# Cosine-transform impedance recursion for a layered die

A layered stack with adiabatic side walls can be solved one lateral cosine mode at a time. Each mode sees a single number, its area-specific impedance, which is carried upward from the cooled base layer by layer. This page derives the recursion, then solves a three-layer, two-mode model directly and compares the two results.

## Premises and conventions

- The state is steady. Each layer is homogeneous and isotropic, with constant conductivity $k$ and thickness $d$.
- All layers fill the same rectangle $0<x<L$, $0<y<W$, and no heat crosses the side walls.
- The coordinate $z$ points up from the cooled base to the heated top face.
- $\theta$ is the temperature rise above the coolant, and $\varphi = k\,\partial\theta/\partial z$ is the heat flux counted positive downward.
- Power enters as a flux $p(x,y)$ on the top face, and all of it flows into the stack.
- At layer boundaries $\theta$ and $\varphi$ are continuous.
- At the base, $\theta=\varphi/h$ with a uniform heat-transfer coefficient $h$. An isothermal base is the limit $h\to\infty$.

## Why the modes decouple

Expand $\theta$ and $p$ in the functions $\cos(m\pi x/L)\cos(n\pi y/W)$, with $m,n=0,1,2,\dots$ Each function has zero normal derivative at the side walls. Inserting one term into Laplace's equation gives

$$\frac{d^2\theta_q}{dz^2}=q^2\theta_q,\qquad q^2=\left(\frac{m\pi}{L}\right)^2+\left(\frac{n\pi}{W}\right)^2 .$$

Since $k$ and $h$ do not depend on $x$ or $y$, the boundary conditions do not mix the terms either. The cosines are orthogonal, so every condition holds separately for each mode. Define the impedance of a mode at height $z$ as $Z=\theta_q/\varphi_q$, in units of area times temperature per power. At the base it is $1/h$, or zero for an isothermal base.

## One layer

Let $z$ be measured from the bottom of the layer, where the flux amplitude is $\varphi_b$ and the impedance is $Z_b$. With $Z_0=1/(kq)$ and $q>0$, the solution is

$$\theta_q=\varphi_b\,[Z_b\cosh qz+Z_0\sinh qz],\qquad
\varphi_q=\varphi_b\left[\cosh qz+\frac{Z_b}{Z_0}\sinh qz\right].$$

Dividing the two at $z=d$ and writing $t=\tanh(qd)$ gives the recursion:

$$\boxed{Z_\text{top}=Z_0\,\frac{Z_b+Z_0t}{Z_0+Z_bt}}$$

For $q\to0$ it becomes $Z_\text{top}=Z_b+d/k$, the series sum for uniform heating.

## The smallest model of the stack

The model represents a silicon die on an indium layer and a copper lid, with the lid's lower face held at the coolant temperature. Number the layers 1 (die), 2 (indium layer) and 3 (lid). The heating contains two modes and does not vary along $y$:

$$p(x)=p_0\left[1+\cos\frac{\pi x}{L}\right].$$

The die is hottest at the edge $x=0$ and receives no power at the edge $x=L$. The length is $L=$ 10 mm and the mean power density is $p_0=$ 100 W/cm². The silicon conductivity is a compiled value (Ioffe Institute). The conductivities of the two metal layers are assumed, so the results below belong to the model.

| Layer | $d$ (mm) | $k$ (W/(m K)) | Source of $k$ |
|---|---|---|---|
| 1, die | 0.7 | 130 | compiled |
| 2, indium layer | 0.2 | 80 | assumed |
| 3, lid | 3 | 400 | assumed |

### Direct solution

For the mode $q=\pi/L$, write $Z_j=1/(k_jq)$, $C_j=\cosh qd_j$, $S_j=\sinh qd_j$ and $t_j=S_j/C_j$. Let $f$ be the flux amplitude at the base. Matching temperature and flux upward gives, at the top of the lid,

$$\theta_3=Z_3S_3f,\qquad \varphi_3=C_3f,$$

at the top of the indium layer,

$$\theta_2=(Z_3S_3C_2+Z_2S_2C_3)f,\qquad
\varphi_2=\left(C_2C_3+\frac{Z_3}{Z_2}S_2S_3\right)f,$$

and at the top of the die,

$$\theta_1=C_1\theta_2+Z_1S_1\varphi_2,\qquad
\varphi_1=C_1\varphi_2+\frac{S_1}{Z_1}\theta_2 .$$

The ratio $\theta_1/\varphi_1$, with numerator and denominator divided by $C_1C_2C_3f$, is the closed form

$$Z(q)=\frac{Z_1t_1+Z_2t_2+Z_3t_3+\dfrac{Z_1Z_3}{Z_2}\,t_1t_2t_3}
{1+\dfrac{Z_2}{Z_1}\,t_1t_2+\dfrac{Z_3}{Z_1}\,t_1t_3+\dfrac{Z_3}{Z_2}\,t_2t_3}.$$

Its value is 12.65 mm² K/W.

### Comparison with the recursion

Start from $Z_b=0$ and apply the boxed formula three times:

| After layer | $Z_0$ (mm² K/W) | $t$ | $Z_\text{top}$ (mm² K/W) |
|---|---|---|---|
| 3, lid | 7.96 | 0.736 | 5.86 |
| 2, indium layer | 39.8 | 0.0627 | 8.28 |
| 1, die | 24.5 | 0.216 | 12.7 |

Substituting the first two steps into the third reproduces the closed form algebraically. As a separate check, write $A_je^{qz}+B_je^{-qz}$ in each layer and solve the six boundary and matching conditions as one linear system. This gives 12.65 mm² K/W, in agreement with the closed form.

### Temperatures

The uniform mode has $Z(0)=d_1/k_1+d_2/k_2+d_3/k_3=$ 15.4 mm² K/W. Adding the two modes on the top face gives

$$\theta(x)=p_0\left[Z(0)+Z(q)\cos\frac{\pi x}{L}\right].$$

The rise is 28.0 K at $x=0$ and 2.73 K at $x=L$.

For comparison, suppose that lateral conduction is blocked. Each vertical column then carries its own power to the base, so $\theta(x)=Z(0)\,p(x)$. The hot edge would rise by $2p_0Z(0)=$ 30.8 K and the cold edge by zero. Lateral conduction lowers the hot edge and raises the cold edge by the same amount, $p_0[Z(0)-Z(q)]=$ 2.73 K.

## When a mode no longer needs the lower layers

Define $\Gamma=(Z-Z_0)/(Z+Z_0)$, with $Z_0$ that of the layer being crossed. Inserting the recursion gives

$$\Gamma_\text{top}=\Gamma_b\,\frac{1-t}{1+t}=\Gamma_b\,e^{-2qd}.$$

The base impedance is not negative, and the recursion preserves this property. Hence $|\Gamma_b|\le1$. Since $Z_\text{top}/Z_0=(1+\Gamma_\text{top})/(1-\Gamma_\text{top})$,

$$\left|\frac{Z_\text{top}}{Z_0}-1\right|\le\frac{2}{e^{2qd}-1}.$$

This bound is at most $\varepsilon$ when

$$q\ge\frac{1}{2d}\ln\left(1+\frac{2}{\varepsilon}\right).$$

Apply this to the die with $\varepsilon=$ 1 percent and modes that vary along $x$. From $m=$ 13 upward, $Z_\text{top}$ may be replaced by $1/(k_1q)$ within that tolerance, whatever passive layers of the stated kind lie below. At this first mode, the full recursion for the model stack deviates from $1/(k_1q)$ by 0.073 percent, which is inside the bound.

A reduced-order calculation can therefore run the full recursion for the lower modes and use the die's own $1/(k_1q)$ for the rest.

The impedance at the top of the die is plotted against $qL/\pi$, which equals $m$ for modes that vary along $x$, with the thicknesses and conductivities of the model stack held fixed. The full result approaches $Z(0)$ at small $q$ and merges with the die's own $1/(k_1q)$ at large $q$. The vertical line marks $m=$ 13, the first mode at which the general bound guarantees agreement within 1 percent for any passive lower layers; for this particular stack the curves merge before it.

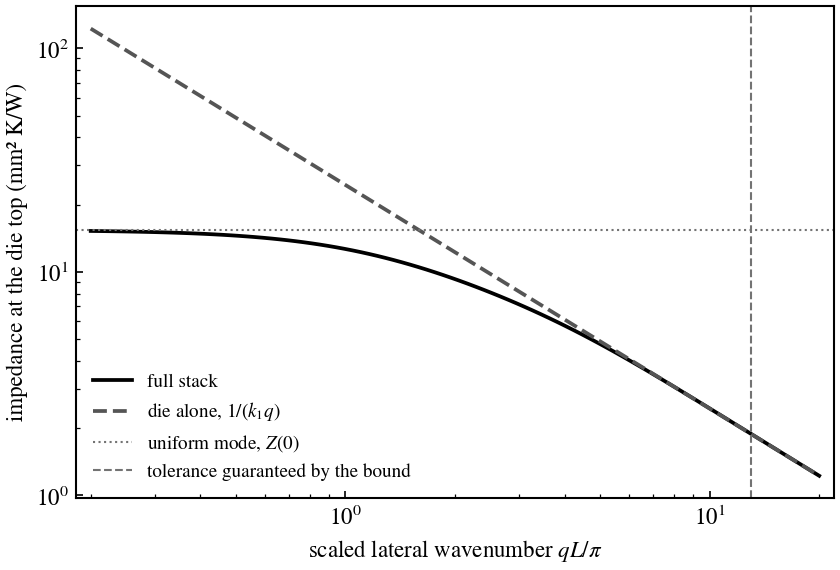

